# Weakest-boundary lifetime of a polycrystalline barrier

## Premises and statement of the result

A polycrystalline diffusion barrier contains $M\ge 2$ grain boundaries, each of which can carry metal through the film. The derivation rests on four premises.

1. Boundary $i$ fails at the time $t_i=\tau\,e^{E_i/(k_BT)}$. The prefactor $\tau>0$ and the absolute temperature $T$ are the same for all boundaries and constant in time.
2. Each activation energy $E_i$ follows a Gaussian law on the whole real line, with mean $E_0$ and standard deviation $\sigma>0$.
3. The energies $E_1,\dots,E_M$ are statistically independent.
4. The barrier fails when its first boundary fails, so its lifetime is $t_1^*=\min_i t_i$.

Three abbreviations are used throughout:

$$
w=\frac{\sigma}{k_BT},\qquad a=\sqrt{2\ln M},\qquad t_{\rm med}=\tau\,e^{E_0/(k_BT)} .
$$

The symbol $\ln$ denotes the natural logarithm. The time $t_{\rm med}$ is the median failure time of a single boundary: $t_i\le t_{\rm med}$ is equivalent to $E_i\le E_0$, which has probability $1/2$.

The result to be derived is that, for fixed $w$ and $M\to\infty$,

$$
\frac{t_1^*}{t_L}\to 1\ \text{ in probability},\qquad
t_L=t_{\rm med}\exp\!\left[-\frac{\sigma\sqrt{2\ln M}}{k_BT}\right]. \tag{1}
$$

Convergence in probability means that, for every $\varepsilon>0$, the probability of finding the ratio outside $(1-\varepsilon,1+\varepsilon)$ tends to zero. The derivation also yields the median lifetime at finite $M$ and the first correction to $t_L$.

## Reduction to the extreme of standard Gaussian variables

Define $X_i=(E_0-E_i)/\sigma$. By premises 2 and 3 the $X_i$ are independent Gaussian variables with mean zero and unit variance. A positive $X_i$ marks a boundary with a lower activation energy than the mean. Premise 1 becomes

$$
t_i=t_{\rm med}\,e^{-wX_i}.
$$

Since $w>0$, the failure time decreases as $X_i$ increases. The first boundary to fail is therefore the one with the largest $X_i$:

$$
t_1^*=t_{\rm med}\,e^{-wY},\qquad Y=\max_i X_i. \tag{2}
$$

The lifetime problem is thereby reduced to the distribution of $Y$, which depends on $M$ and on no material parameter.

## Lifetime distribution at finite $M$

Let $\varphi$ be the standard Gaussian density and $Q$ its upper tail probability:

$$
\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad
Q(y)=\int_y^\infty\varphi(x)\,dx=\frac12\,{\rm erfc}\!\left(\frac{y}{\sqrt2}\right).
$$

The maximum lies at or below $y$ if and only if every $X_i$ does. Independence turns the joint probability into a product:

$$
P(Y\le y)=[1-Q(y)]^M. \tag{3}
$$

By equation (2), $t_1^*>t$ is equivalent to $Y<\ln(t_{\rm med}/t)/w$. Because $Y$ has a continuous distribution, the survival probability of the barrier is

$$
P(t_1^*>t)=\left[1-Q\!\left(\frac{\ln(t_{\rm med}/t)}{w}\right)\right]^M. \tag{4}
$$

Let $t_p$ be the time by which a fraction $p$ of nominally identical barriers has failed, with $0<p<1$. Setting the survival probability equal to $1-p$ gives

$$
t_p=t_{\rm med}\,e^{-wy_p},\qquad Q(y_p)=1-(1-p)^{1/M}. \tag{5}
$$

The median lifetime is the case $p=1/2$, for which $Q(y_{1/2})=1-2^{-1/M}$. Equations (3) to (5) hold for every $M$ under the premises, without a large-$M$ limit.

## Bounds on the Gaussian tail

The large-$M$ limit requires $Q(y)$ at large $y$. From $\varphi'(x)=-x\varphi(x)$ it follows that

$$
-\frac{d}{dx}\frac{\varphi(x)}{x}=\varphi(x)\left(1+\frac1{x^2}\right).
$$

Integration from $y>0$ to infinity, where $\varphi(x)/x$ vanishes, gives

$$
\frac{\varphi(y)}{y}=\int_y^\infty\varphi(x)\left(1+\frac1{x^2}\right)dx .
$$

The bracket is larger than 1 throughout the range, so the right-hand side exceeds $Q(y)$. For $x>y$ the bracket is smaller than $1+1/y^2$, so the right-hand side is less than $(1+1/y^2)\,Q(y)$. Together these statements give

$$
\frac{y}{1+y^2}\,\varphi(y)<Q(y)<\frac{\varphi(y)}{y},\qquad y>0. \tag{6}
$$

The ratio of the lower bound to the upper bound is $y^2/(1+y^2)$, which tends to 1. Hence $yQ(y)/\varphi(y)\to1$ as $y\to\infty$.

## Location and spread of the extreme

The expected number of boundaries with $X_i>y$ is $MQ(y)$. The maximum is found where this number is of order one. At $y=a$ the definition of $a$ gives $e^{-a^2/2}=1/M$, and equation (6) yields

$$
MQ(a)<\frac{1}{\sqrt{2\pi}\,a}.
$$

This bound tends to zero, so the relevant values of $y$ lie slightly below $a$. To locate them, set

$$
\ell=\ln(\sqrt{2\pi}\,a),\qquad b=a-\frac{\ell}{a},\qquad
u=b+\frac{x}{a}=a-\frac{\ell-x}{a},
$$

with $x$ a fixed real number. Squaring $u$ gives

$$
\frac{u^2}{2}=\frac{a^2}{2}-(\ell-x)+\frac{(\ell-x)^2}{2a^2}.
$$

Now insert $e^{-a^2/2}=1/M$ and $e^{\ell}=\sqrt{2\pi}\,a$ into the density:

$$
\varphi(u)=\frac{a}{M}\,e^{-x}\exp\!\left[-\frac{(\ell-x)^2}{2a^2}\right].
$$

As $M\to\infty$, $a\to\infty$ and $\ell/a\to0$, because a logarithm grows more slowly than its argument. The last exponential therefore tends to 1, and so does $u/a=1-(\ell-x)/a^2$. With the tail result from equation (6),

$$
MQ(u)=\frac{uQ(u)}{\varphi(u)}\;\frac{M\varphi(u)}{u}\;\to\;e^{-x}. \tag{7}
$$

This limit determines the distribution of $Y$. For $0<Q<1$ the logarithm satisfies

$$
-\frac{Q}{1-Q}\le\ln(1-Q)\le-Q .
$$

Multiply by $M$ and take $Q=Q(u)$. Since $Q(u)\to0$ and $MQ(u)\to e^{-x}$, both bounds tend to $-e^{-x}$. Equation (3) then becomes

$$
P(G\le x)\to\exp(-e^{-x}),\qquad G=a(Y-b). \tag{8}
$$

The limit is the Gumbel distribution. The maximum is centred on $b$ and has a spread proportional to $1/a$.

## The leading lifetime law

Substitution of $Y=a-\ell/a+G/a$ into equation (2) gives an identity for every $M$:

$$
\ln\frac{t_1^*}{t_L}=\frac{w}{a}\,(\ell-G)
=\frac{w\ell}{a}\left(1-\frac{G}{\ell}\right). \tag{9}
$$

The random term $G/\ell$ tends to zero in probability. To see this, choose $\varepsilon>0$ and a fixed $K>0$. Since $\ell\to\infty$, the inequality $\varepsilon\ell>K$ holds for all sufficiently large $M$, and then

$$
P(|G|>\varepsilon\ell)\le P(|G|>K).
$$

By equation (8) the right-hand side tends to the probability that a Gumbel variable lies outside $[-K,K]$. This probability can be made as small as desired by the choice of $K$, so the left-hand side tends to zero.

At fixed $w$ the factor $w\ell/a$ also tends to zero. The logarithm in equation (9) therefore tends to zero in probability, and continuity of the exponential function gives equation (1).

The same identity covers a sequence of barriers in which $w$ changes with $M$. Because $1-G/\ell$ tends to 1 in probability, the ratio $t_1^*/t_L$ tends to 1 if and only if

$$
\frac{\sigma}{k_BT}\,\frac{\ln(\sqrt{2\pi}\,a)}{a}\to0.
$$

A large $M$ thus has to be judged together with $\sigma/(k_BT)$: the energy shift is multiplied by $1/(k_BT)$ and then exponentiated.

## Correction to the median lifetime

The Gumbel distribution function is continuous and strictly increasing, so convergence in equation (8) implies convergence of the quantiles. Its median $x_{1/2}$ satisfies $\exp(-e^{-x_{1/2}})=1/2$, hence $x_{1/2}=-\ln(\ln2)$. Consequently

$$
y_{1/2}=a-\frac{\ln(\sqrt{2\pi}\,a\ln2)}{a}+\frac{\eta_M}{a},\qquad \eta_M\to0.
$$

Omitting $\eta_M$ defines the corrected median

$$
t_G=t_L\,(\sqrt{2\pi}\,a\ln2)^{w/a}. \tag{10}
$$

The side on which $t_L$ lies can be settled without the limit. Equation (6) gives $MQ(a)<1/(\sqrt{2\pi}\,a)$. The inequality $1-e^{-z}\ge z-z^2/2$ for $z\ge0$, used with $z=\ln2/M$, gives

$$
M\,Q(y_{1/2})=M\left(1-2^{-1/M}\right)\ge\ln2\left(1-\frac{\ln2}{2M}\right).
$$

At $M=2$ the upper bound on $MQ(a)$ is 0.339, and the lower bound on $MQ(y_{1/2})$ is 0.573. As $M$ increases, the first decreases and the second increases. Hence $Q(a)<Q(y_{1/2})$ for every $M\ge2$. Since $Q$ is a decreasing function, $y_{1/2}<a$, and therefore

$$
t_{1/2}>t_L\qquad\text{for every }M\ge2. \tag{11}
$$

The leading expression is thus an underestimate of the median lifetime at every finite $M\ge2$.

## Distribution, temperature and number of boundaries

Equation (8) also fixes the form of the lifetime distribution. Let $t_b=t_{\rm med}e^{-wb}$. The value $Y=b+x/a$ corresponds to the time $t=t_be^{-wx/a}$, so that $e^{-x}=(t/t_b)^{a/w}$. The limiting form of the survival probability is

$$
P(t_1^*>t)\simeq\exp\!\left[-\left(\frac{t}{t_b}\right)^{m}\right],\qquad
m=\frac aw=\frac{k_BT\sqrt{2\ln M}}{\sigma}. \tag{12}
$$

This is a Weibull distribution with shape parameter $m$. The sign $\simeq$ means that the difference between the two sides tends to zero uniformly in $t$. Uniformity follows from Pólya's theorem, because the limiting distribution in equation (8) is continuous.

For the temperature dependence, add the premise that $\tau$ and all $E_i$ are independent of temperature. Equation (5) then reads

$$
t_p=\tau\exp\!\left[\frac{E_0-\sigma y_p}{k_BT}\right].
$$

Since $y_p$ depends on $M$ and $p$ alone, a plot of $\ln t_p$ against $1/(k_BT)$ is a straight line of slope $E_0-\sigma y_p$. The median lifetime of the barrier thus has an activation energy lower than the single-boundary mean by $\sigma y_{1/2}$ whenever $y_{1/2}>0$. This condition means $1-2^{-1/M}<1/2$, which holds for every $M\ge2$.

For the dependence on the number of boundaries, treat $M$ in $t_L$ as a continuous variable:

$$
\frac{d\ln t_L}{d\ln M}=-\frac{w}{\sqrt{2\ln M}}=-\frac1m.
$$

The magnitude of this slope decreases as $M$ grows. Each further multiplication of the number of boundaries by a given factor therefore shortens $t_L$ by a smaller factor than the one before.

## Numerical illustration: a model TiN via liner

Consider a model TiN via liner with $M=$ 100 boundaries at $T=$ 600 K. Two parameters are assumed: a standard deviation $\sigma=$ 0.1 eV and a single-boundary median $t_{\rm med}=$ 10⁸ s. The lifetimes below are those of this model.

The dimensionless disorder is $w=\sigma/(k_BT)=$ 1.93, and $a=\sqrt{2\ln M}=$ 3.03. The median follows from solving $Q(y_{1/2})=1-2^{-1/M}$ numerically. The three results are:

| Quantity | Reduced shift | Lifetime (s) |
|---|---:|---:|
| Leading law $t_L$, equation (1) | 3.03 | 2.82 × 10⁵ |
| Corrected median $t_G$, equation (10) | 2.49 | 8.15 × 10⁵ |
| Finite-$M$ median $t_{1/2}$, equation (5) | 2.46 | 8.55 × 10⁵ |

The reduced shift is the number that multiplies $-w$ in the exponent of $t/t_{\rm med}$. The finite-$M$ median exceeds the leading estimate by a factor of 3.03, in the direction required by equation (11). By equation (4), a fraction 0.113 of such liners has failed by the time $t_L$.

The leading law $t_L$ and the corrected median $t_G$ are compared with the finite-$M$ median $t_{1/2}$ as the number of boundaries varies, with $T=$ 600 K, $\sigma=$ 0.1 eV and $t_{\rm med}=$ 10⁸ s held fixed. All three lifetimes fall as $M$ grows. The corrected median stays close to $t_{1/2}$, whereas the leading law remains clearly below it over the whole range shown.

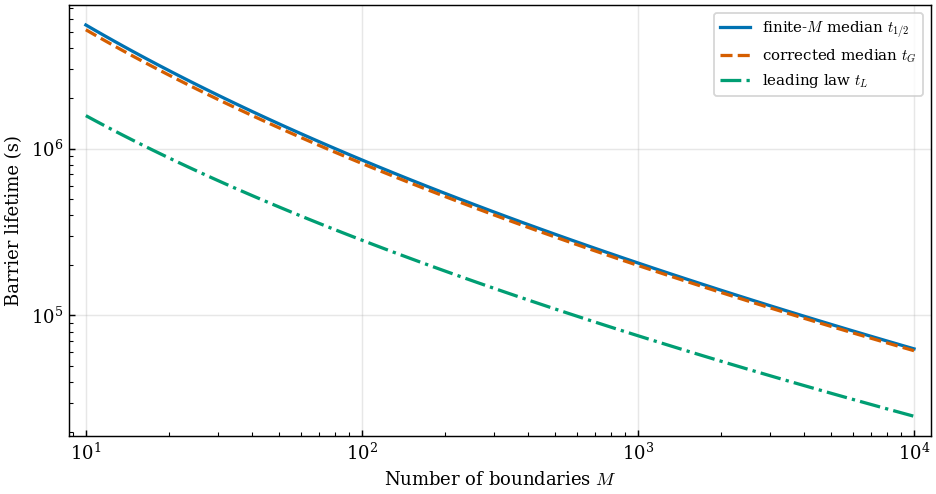

The weakest boundary lowers the activation energy of the median lifetime by $\sigma y_{1/2}=$ 0.246 eV. The median lifetime of the liner is 0.00855 times that of a single boundary.